# Crack path in a double cantilever specimen

## Problem

A double cantilever specimen is made of a homogeneous, isotropic, linear elastic model polymer, standing in for PMMA or a chip encapsulant. Treat its crack as semi-infinite, lying along $x<0$, $y=0$ in an unbounded plane. Assume that straight, quasi-static growth would keep these model parameters constant:

- opening intensity $K_I$ = 1 MPa·m$^{1/2}$;
- shear intensity from misalignment, $k_{II}$ = −0.002 MPa·m$^{1/2}$;
- nonsingular stress along the crack, $\sigma_{xx}=T$ = 5 MPa.

The actual path $y(x)$ keeps the local shear intensity $K_{II}$ zero. Working to first order in $k_{II}/K_I$ and the slope $\theta=y'$, find the initial kink, and the slope and offset after an advance $L$ = 10 mm. Compare with zero and reversed $T$.

## Solution

**1. Load on the faces.** Take as reference a straight mode I crack ending at the current tip. Its singular stresses vanish on its faces, leaving $\sigma_{xx}=T$. Equilibrium gives $\partial_y\sigma_{xy}=\partial_y\sigma_{yy}=0$ there, so shifting a face adds no first-order traction.

*Predict: what does tilting a face add?*

The stress $T$ resolves into a shear $-T\theta$ on the tilted face. Freeing the faces of it contributes to $K_{II}$ the integral of this shear times the semi-infinite crack's weight function $\sqrt{2/(\pi r)}$, where $r$ is distance from the tip.

**2. Direction of the tip.** At an angle $\varphi$ counterclockwise from the $x$ direction, the singular mode I shear is

$$\sigma_{r\varphi}=\frac{K_I}{2\sqrt{2\pi r}}\sin\varphi\cos\frac{\varphi}{2}.$$

Local $K_{II}$ is the limit of $\sqrt{2\pi r}\,\sigma_{r\varphi}$ along the tangent $\varphi=\theta$, so this field adds $K_I\theta/2$. Altogether,

$$K_{II}=k_{II}+\frac{K_I}{2}\theta(x)-T\sqrt{\frac{2}{\pi}}\int_0^x\frac{\theta(\xi)\,d\xi}{\sqrt{x-\xi}}.$$

*Predict: does $T$ affect the initial kink?*

It does not, because the integral vanishes as $x\to0$. Setting $K_{II}=0$ gives, with initial kink $q$,

$$\theta(x)=q+\frac{B}{\sqrt\pi}\int_0^x\frac{\theta(\xi)\,d\xi}{\sqrt{x-\xi}},\qquad q=-\frac{2k_{II}}{K_I},\qquad B=\frac{2\sqrt2\,T}{K_I}.$$

**3. The path.** *Predict: which transform simplifies this convolution?*

The Laplace transform turns $x^{-1/2}$ into $\sqrt{\pi/s}$. The transformed slope therefore obeys $\Theta=q/s+B\Theta/\sqrt s$, so

$$\Theta=\frac{q}{\sqrt s\,(\sqrt s-B)},\qquad \theta=q\,e^{B^2x}\operatorname{erfc}(-B\sqrt x).$$

Since $\theta'=B^2\theta+qB/\sqrt{\pi x}$, integration with $y(0)=0$ gives the Cotterell–Rice path

$$y=\frac{q}{B^2}\left[e^{B^2x}\operatorname{erfc}(-B\sqrt x)-1-2B\sqrt{\frac{x}{\pi}}\right].$$

For $T=0$ the integral equation gives $y=qx$.

**4. Numbers.** The data give $q$ = 4 mrad and $B$ = 14.1 m$^{-1/2}$. Hence $1/B^2$ = 5 mm and $B\sqrt L$ = 1.41. The bracket equals 11.8 and multiplies $q/B^2$ = 0.0200 mm. Reversing $T$ reverses $B$.

| $T$ (MPa) | Slope $\theta(L)$ (mrad) | Offset $y(L)$ (mm) |
|---|---|---|
| 5 | 57.8 | 0.237 |
| 0 | 4 | 0.0400 |
| −5 | 1.34 | 0.0186 |

The model specimen's offset is 5.92 times that for $T=0$.

**5. The criterion.** *Predict: does negative $T$ return the crack to its original plane?*

Take $B^2x\gg1$, with $|\theta|\ll1$ still required. For $T>0$ the complementary error function tends to 2, so

$$y\simeq\frac{2q}{B^2}\,e^{B^2x}.$$

For $T<0$, the asymptote $e^{z^2}\operatorname{erfc}z\simeq1/(z\sqrt\pi)$ at large positive $z$ gives

$$\theta\simeq\frac{q}{|B|\sqrt{\pi x}},\qquad y\simeq\frac{2q}{|B|}\sqrt{\frac{x}{\pi}}.$$

The crack turns parallel to its original plane while its offset grows as $\sqrt x$. Its direction is thus stable for $T<0$ and unstable for $T>0$, where the path departs exponentially over the length $1/B^2=K_I^2/(8T^2)$.

The plot below shows the full path $y(x)$ for $T$ = ±5 MPa and for $T=0$, at fixed $K_I$ = 1 MPa·m$^{1/2}$ and $k_{II}$ = −0.002 MPa·m$^{1/2}$, with the offset greatly magnified relative to the advance. All three paths start with the same kink of 4 mrad, but positive $T$ bends the crack ever more steeply away from the straight $T=0$ path, on the marked length scale $1/B^2$ = 5 mm. Negative $T$ flattens the path without returning it to $y=0$.

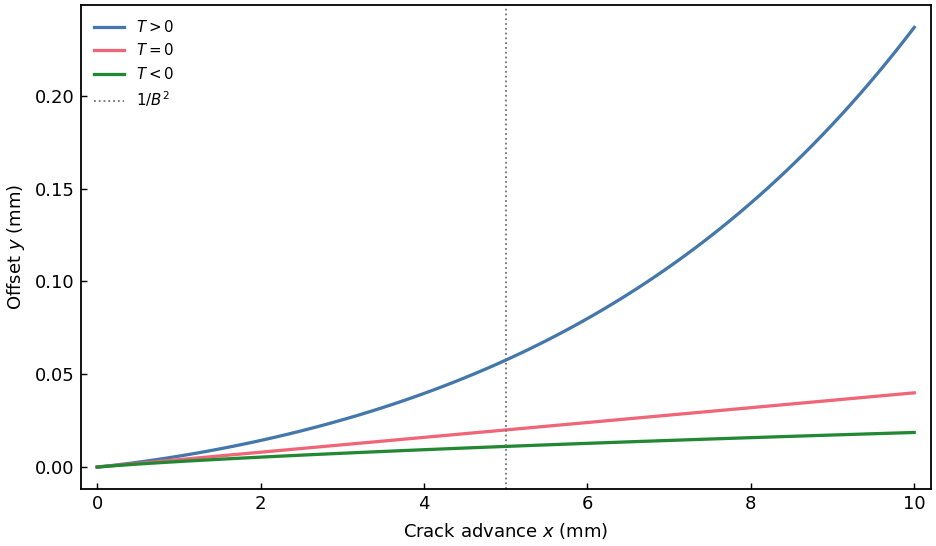

